# Siphons and persistence: the Angeli–De Leenheer–Sontag theorem for a closed redox cycle

## Problem

Species $X_1,\dots,X_n$ take part in reactions $r=1,\dots,m$,

$$\sum_i \alpha_{ir}X_i\;\longrightarrow\;\sum_i \beta_{ir}X_i ,$$

with non-negative integers $\alpha_{ir},\beta_{ir}$. Species $i$ is a reactant of $r$ if $\alpha_{ir}>0$ and a product if $\beta_{ir}>0$. The amounts $x=(x_1,\dots,x_n)$ obey

$$\dot x=f(x)=N\,v(x),\qquad N_{ir}=\beta_{ir}-\alpha_{ir}.$$

**Premises on the rates.** Each $v_r$ is locally Lipschitz on the closed orthant $x\ge 0$ and non-negative there. It is positive if all reactants of $r$ have positive amounts, and zero if at least one reactant has amount zero. Mass-action rates with positive constants satisfy this.

**Definitions.**

- A *siphon* is a non-empty set $Z$ of species such that every reaction with a product in $Z$ also has a reactant in $Z$.
- A *non-negative conservation law* is a vector $c\ge 0$, $c\neq 0$, with $c^{T}N=0$. Its support is the set of species with $c_i>0$.
- The network is *conservative* if it has a conservation law with all $c_i>0$.
- A point $y$ is an *omega-limit point* of $x(t)$ if $x(t_k)\to y$ for some sequence $t_k\to\infty$.

**Tasks.**

(a) Show that a trajectory with a positive start stays positive, and that in a conservative network it is bounded and exists for all $t\ge 0$.

(b) Show that the species vanishing at an omega-limit point of a bounded positive trajectory form a siphon, if there are any.

(c) Deduce that in a conservative network in which every siphon contains the support of a non-negative conservation law, $\liminf_{t\to\infty}x_i(t)>0$ for every species and every positive start.

(d) Apply the theorem to a reversible Mars–van Krevelen cycle on CeO$_2$ in a closed loop, and find the long-time state.

(e) Show what happens if the reverse reactions are deleted.

(f) Evaluate the long-time amounts for a stated filling of the loop.

## Solution

### (a) Positivity and boundedness

Extend $f$ to all of $\mathbb R^n$ by replacing each $x_i$ in the rates by $\max(x_i,0)$. The extended field is locally Lipschitz, so a unique local solution exists for each start.

Let $x(0)>0$ in every component, and suppose that some component reaches zero. Let $T$ be the first time at which this happens. On $[0,T]$ the solution lies in a compact box $B$ of the closed orthant. If $i$ is a reactant of $r$, then $v_r$ vanishes where $x_i=0$. Comparing $x$ with the point obtained by setting its $i$th component to zero, the Lipschitz property on $B$ gives

$$0\le v_r(x)\le L_r\,x_i .$$

Reactions of which $i$ is not a reactant have $N_{ir}=\beta_{ir}\ge 0$, and the others have $N_{ir}\ge-\alpha_{ir}$. Hence

$$\dot x_i\ \ge\ -\sum_{r:\,\alpha_{ir}>0}\alpha_{ir}v_r(x)\ \ge\ -K x_i,\qquad K=\sum_{r}\alpha_{ir}L_r ,$$

where the last sum runs over the same reactions. Therefore $x_i e^{Kt}$ does not decrease, and $x_i(T)\ge x_i(0)e^{-KT}>0$. This holds for each $i$ and contradicts the choice of $T$. The solution thus stays positive as long as it exists.

In a conservative network take $c$ with all $c_i>0$. Then $\frac{d}{dt}c^Tx=c^TNv=0$. Since all terms of $c^Tx$ are positive,

$$0<x_i(t)\le \frac{c^{T}x(0)}{c_i}.$$

A solution confined to a bounded set cannot blow up in finite time, so it exists for all $t\ge0$.

### (b) The vanishing species form a siphon

Let $x(t)$ be positive and bounded, let $x(t_k)\to y$ with $t_k\to\infty$, and let $Z=\{i:\ y_i=0\}$ be non-empty. Suppose that $Z$ is not a siphon. Then some reaction $s$ has a product $j\in Z$ and no reactant in $Z$.

**The derivative at $y$.** All reactants of $s$ are positive at $y$, so $v_s(y)>0$. Since $j\in Z$, species $j$ is not a reactant of $s$, and $N_{js}=\beta_{js}>0$. Every reaction that has $j$ as a reactant has zero rate at $y$, because $y_j=0$. Every other reaction contributes $\beta_{jr}v_r(y)\ge0$. Consequently

$$f_j(y)\ \ge\ \beta_{js}v_s(y)\ >\ 0 .$$

**The contradiction.** Put $\delta=f_j(y)/2$. By continuity there is a radius $\rho>0$ such that $f_j\ge\delta$ at all points of the closed orthant closer to $y$ than $\rho$. Let $M$ be the maximum of $|f|$ on the closure of the trajectory. This closure is compact and contains $y$, so $M$ is finite and positive. Set $\tau=\rho/(2M)$.

For large $k$ we have $t_k>\tau$ and $|x(t_k)-y|<\rho/2$. For $t_k-\tau\le t\le t_k$,

$$|x(t)-y|\le |x(t)-x(t_k)|+|x(t_k)-y|< M\tau+\frac{\rho}{2}=\rho .$$

Hence $f_j(x(t))\ge\delta$ on this whole interval, and

$$x_j(t_k)=x_j(t_k-\tau)+\int_{t_k-\tau}^{t_k}f_j(x(t))\,dt\ \ge\ \delta\tau .$$

The right side is a positive number independent of $k$, whereas $x_j(t_k)\to y_j=0$. This is a contradiction, so $Z$ is a siphon. $\blacksquare$

### (c) The persistence theorem

Let the network be conservative, let every siphon contain the support of a non-negative conservation law, and let $x(0)>0$. By (a) the trajectory is positive and bounded.

Suppose $\liminf_{t\to\infty} x_i(t)=0$ for some $i$. Then there are times $t_k\to\infty$ with $x_i(t_k)\to0$. Boundedness lets us pass to a subsequence along which $x(t_k)$ converges to a point $y$, and $y_i=0$. By (b) the set $Z$ of species vanishing at $y$ is a siphon. By hypothesis it contains the support of some conservation law $c\ge0$, $c\ne0$. Then:

- $c^Ty=0$, since each species with $c_i>0$ vanishes at $y$;
- $c^Ty=\lim_k c^Tx(t_k)=c^Tx(0)>0$, since $c^Tx$ is constant and the start is positive.

The two statements contradict each other. Therefore

$$\boxed{\ \liminf_{t\to\infty}x_i(t)>0\quad\text{for every species } i\ }$$

and in particular no species tends to zero. $\blacksquare$

### (d) The reversible Mars–van Krevelen cycle

**Model.** A closed, isothermal, well-mixed loop of fixed volume holds CO, CO$_2$ and O$_2$ over a CeO$_2$ surface. A surface oxygen site is filled (O) or vacant (V), and the sites exchange oxygen with the gas alone. The steps are

$$\mathrm{CO}+\mathrm{O}\rightleftharpoons\mathrm{CO_2}+\mathrm{V},\qquad \mathrm{O_2}+2\,\mathrm{V}\rightleftharpoons 2\,\mathrm{O}.$$

Each amount is divided by the total amount $n_S$ of sites. The scaled amounts of CO, CO$_2$, O$_2$, O and V are $a,b,g,\theta,u$. With positive constants $k_1,k_2,K_1,K_2$ the net mass-action rates are

$$J_1=k_1\!\left(a\theta-\frac{bu}{K_1}\right),\qquad J_2=k_2\!\left(gu^2-\frac{\theta^2}{K_2}\right),$$

$$\dot a=-J_1,\quad \dot b=J_1,\quad \dot g=-J_2,\quad \dot\theta=-J_1+2J_2,\quad \dot u=J_1-2J_2 .$$

**Conservation laws.** Adding these equations shows that three sums are constant:

$$a+b=C,\qquad \theta+u=1,\qquad b+2g+\theta=W .$$

The first counts carbon and the second counts sites. The third is the total number of oxygen atoms, $a+2b+2g+\theta$, minus the carbon total. The sum of the three laws has the coefficients $(1,2,2,2,1)$, all positive, so the network is conservative.

**Siphons.** Each reversible step counts as two reactions. Let $Z$ be a siphon.

*Case $\mathrm{O}\in Z$.* The reaction O$_2$ + 2V → 2O requires V or O$_2$ in $Z$. If V is in $Z$, then $Z\supseteq\{\mathrm{O,V}\}$. If V is not in $Z$, then O$_2$ is. The reaction CO$_2$ + V → CO + O, with its product O in $Z$, then requires CO$_2$ in $Z$. So $Z\supseteq\{\mathrm{CO_2,O_2,O}\}$.

*Case $\mathrm{O}\notin Z$.* The reaction 2O → O$_2$ + 2V excludes O$_2$ and V from $Z$. Since $Z$ is non-empty, it contains CO or CO$_2$. If it contains CO, the reaction CO$_2$ + V → CO + O requires CO$_2$. If it contains CO$_2$, the reaction CO + O → CO$_2$ + V requires CO. So $Z=\{\mathrm{CO,CO_2}\}$.

Every siphon therefore contains one of three sets, and each set is the support of a conservation law:

| Set contained in the siphon | Conserved sum |
|---|---|
| CO, CO$_2$ | $a+b$ |
| O, V | $\theta+u$ |
| CO$_2$, O$_2$, O | $b+2g+\theta$ |

The theorem of (c) applies: from a positive start, none of the five species tends to zero.

**The positive steady state.** In a steady state $\dot a=0$ gives $J_1=0$, and $\dot g=0$ gives $J_2=0$. With $u=1-\theta$ and $a=C-b$ these conditions become

$$b=\frac{CK_1\theta}{1-\theta+K_1\theta},\qquad g=\frac{\theta^2}{K_2(1-\theta)^2}.$$

The third conservation law then requires

$$F(\theta)=\frac{CK_1\theta}{1-\theta+K_1\theta}+\frac{2\theta^2}{K_2(1-\theta)^2}+\theta=W. \tag{1}$$

Its derivative on $0<\theta<1$ is

$$F'(\theta)=\frac{CK_1}{(1-\theta+K_1\theta)^2}+\frac{4\theta}{K_2(1-\theta)^3}+1>0 .$$

Since $F(0)=0$ and $F\to\infty$ as $\theta\to1$, equation (1) has one root in $(0,1)$ for each $W>0$. The totals $C$ and $W$ thus fix one positive steady state $x^*$.

**A decreasing function.** On positive states define

$$G=\sum_{x\in\{a,b,g,\theta,u\}}x(\ln x-1)\;-\;b\ln K_1+g\ln K_2 .$$

Since $\partial G/\partial x=\ln x$ plus the constant from the last two terms, collecting the coefficients of $J_1$ and $J_2$ gives

$$\dot G=J_1\ln q_1+J_2\ln q_2,\qquad q_1=\frac{bu}{K_1a\theta},\quad q_2=\frac{\theta^2}{K_2gu^2}.$$

The rates are $J_1=k_1a\theta(1-q_1)$ and $J_2=k_2gu^2(1-q_2)$. Because $(1-q)\ln q\le0$, with equality at $q=1$ and nowhere else on $q>0$, the quantity $D=-\dot G$ is non-negative. It vanishes if and only if $J_1=J_2=0$.

**An auxiliary fact.** A non-negative function $D(t)$ with finite integral over $[0,\infty)$ and with $|\dot D|\le L$, $L>0$, tends to zero. Otherwise $D(t_k)\ge\varepsilon$ for some $\varepsilon>0$ and times $t_k\to\infty$, which can be chosen more than $\varepsilon/(2L)$ apart. On each interval $[t_k,t_k+\varepsilon/(2L)]$ we have $D\ge\varepsilon/2$. Each such interval adds at least $\varepsilon^2/(4L)$ to the integral, which would then diverge.

**Convergence.** By (a) and (c) every component has a positive lower bound for all $t\ge0$, so the trajectory stays in a compact set of positive states. On that set $G$ is bounded, hence $\int_0^\infty D\,dt$ is finite. The function $D$ is smooth there and $\dot x$ is bounded, so the time derivative of $D(x(t))$ is bounded. The auxiliary fact gives $D\to0$. Each omega-limit point is therefore a positive state with $J_1=J_2=0$ and with the totals of the start, which makes it $x^*$. A bounded trajectory with a single omega-limit point converges to it:

$$x(t)\to x^*\qquad(t\to\infty).$$

The constants $k_1,k_2$ do not enter $x^*$. Persistence was needed in this step: it keeps the trajectory away from the states where the logarithms diverge.

### (e) The cycle without reverse reactions

Now let $J_1=k_1a\theta$ and $J_2=k_2gu^2$. The three conservation laws still hold. No reaction produces CO, so $\{\mathrm{CO}\}$ is a siphon. It contains the support of no conservation law, because a multiple of $a$ alone is not conserved by CO + O → CO$_2$ + V. The hypothesis of (c) fails.

The conclusion of (c) fails as well if $W\ge C$. The amounts $a$ and $g$ decrease and have limits $a_\infty$ and $g_\infty$. The integrals of $J_1$ and $J_2$ are at most $a(0)$ and $g(0)$, and both rates have bounded time derivatives, so $J_1\to0$ and $J_2\to0$ by the auxiliary fact. Suppose $a_\infty>0$. Then $a\theta\to0$ gives $\theta\to0$ and $u\to1$, and $gu^2\to0$ gives $g\to0$. The third conservation law becomes

$$W=\lim_{t\to\infty}(b+2g+\theta)=C-a_\infty<C ,$$

which contradicts $W\ge C$. Hence $a(t)\to0$: CO disappears from the loop.

### (f) Numerical illustration

**Number of sites.** The exchangeable oxygen is modelled as one (111) oxygen plane. In the fluorite structure the anions form a simple cubic lattice of edge $d=a_{\rm lat}/2$. Its (111) plane has the primitive vectors $d(1,-1,0)$ and $d(0,1,-1)$. Their cross product is $d^2(1,1,1)$, so one site occupies the area $\sqrt3\,d^2$, and the site density is

$$\sigma=\frac{4}{\sqrt3\,a_{\rm lat}^2}.$$

With $a_{\rm lat}=$ 5.411 Å (compiled value, Stimac 2024) this is 7.89 nm$^{-2}$. For a given exposed area $A=$ 20 m$^2$, the amount of sites is $n_S=\sigma A/N_A=$ 262 µmol.

**Filling and constants.** The loop is filled with 300 µmol CO, 20 µmol CO$_2$ and 100 µmol O$_2$. A fraction 0.1 of the sites is vacant at the start. All five initial amounts are positive. The constants $K_1=$ 50 and $K_2=$ 200 are assumed, so the long-time amounts below are those of the model. The scaled totals are

$$C=\frac{n_{\rm CO}+n_{\rm CO_2}}{n_S},\qquad W=\frac{n_{\rm CO_2}+2n_{\rm O_2}+n_{\rm O}}{n_S},$$

with the initial amounts on the right. Their values are $C=$ 1.222 and $W=$ 1.740.

**Long-time state.** The root of equation (1) is $\theta^*=$ 0.5273. The formulas of (d) give the other amounts, and multiplication by $n_S$ restores the units:

| Species | Start / µmol | Limit / µmol |
|---|---|---|
| CO | 300 | 5.64 |
| CO$_2$ | 20 | 314 |
| O$_2$ | 100 | 1.63 |
| O (filled sites) | 236 | 138 |
| V (vacant sites) | 26.2 | 124 |

The smallest limit is that of O$_2$, and it is positive, as the theorem demands. For the same filling $W>C$, so by (e) the cycle without reverse reactions would drive CO to zero. With them, the model retains **5.64 µmol of CO**.

The initial amount of O$_2$ is varied in the plot of the five long-time amounts, with the initial 300 µmol CO and 20 µmol CO$_2$, the vacant fraction 0.1, the area 20 m$^2$ and the constants $K_1=$ 50 and $K_2=$ 200 held fixed. More O$_2$ lowers the limit of CO, but all five amounts stay positive. From the line $W=C$ at 32.1 µmol O$_2$ upwards, the cycle without reverse reactions would lose all its CO, whereas the reversible cycle keeps the amount shown.

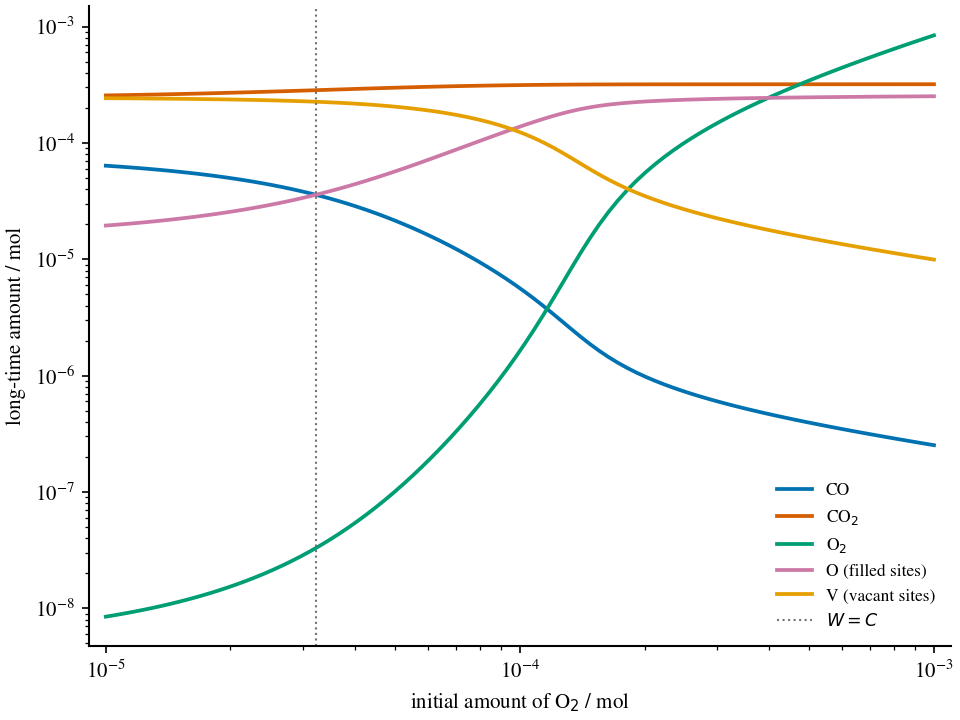

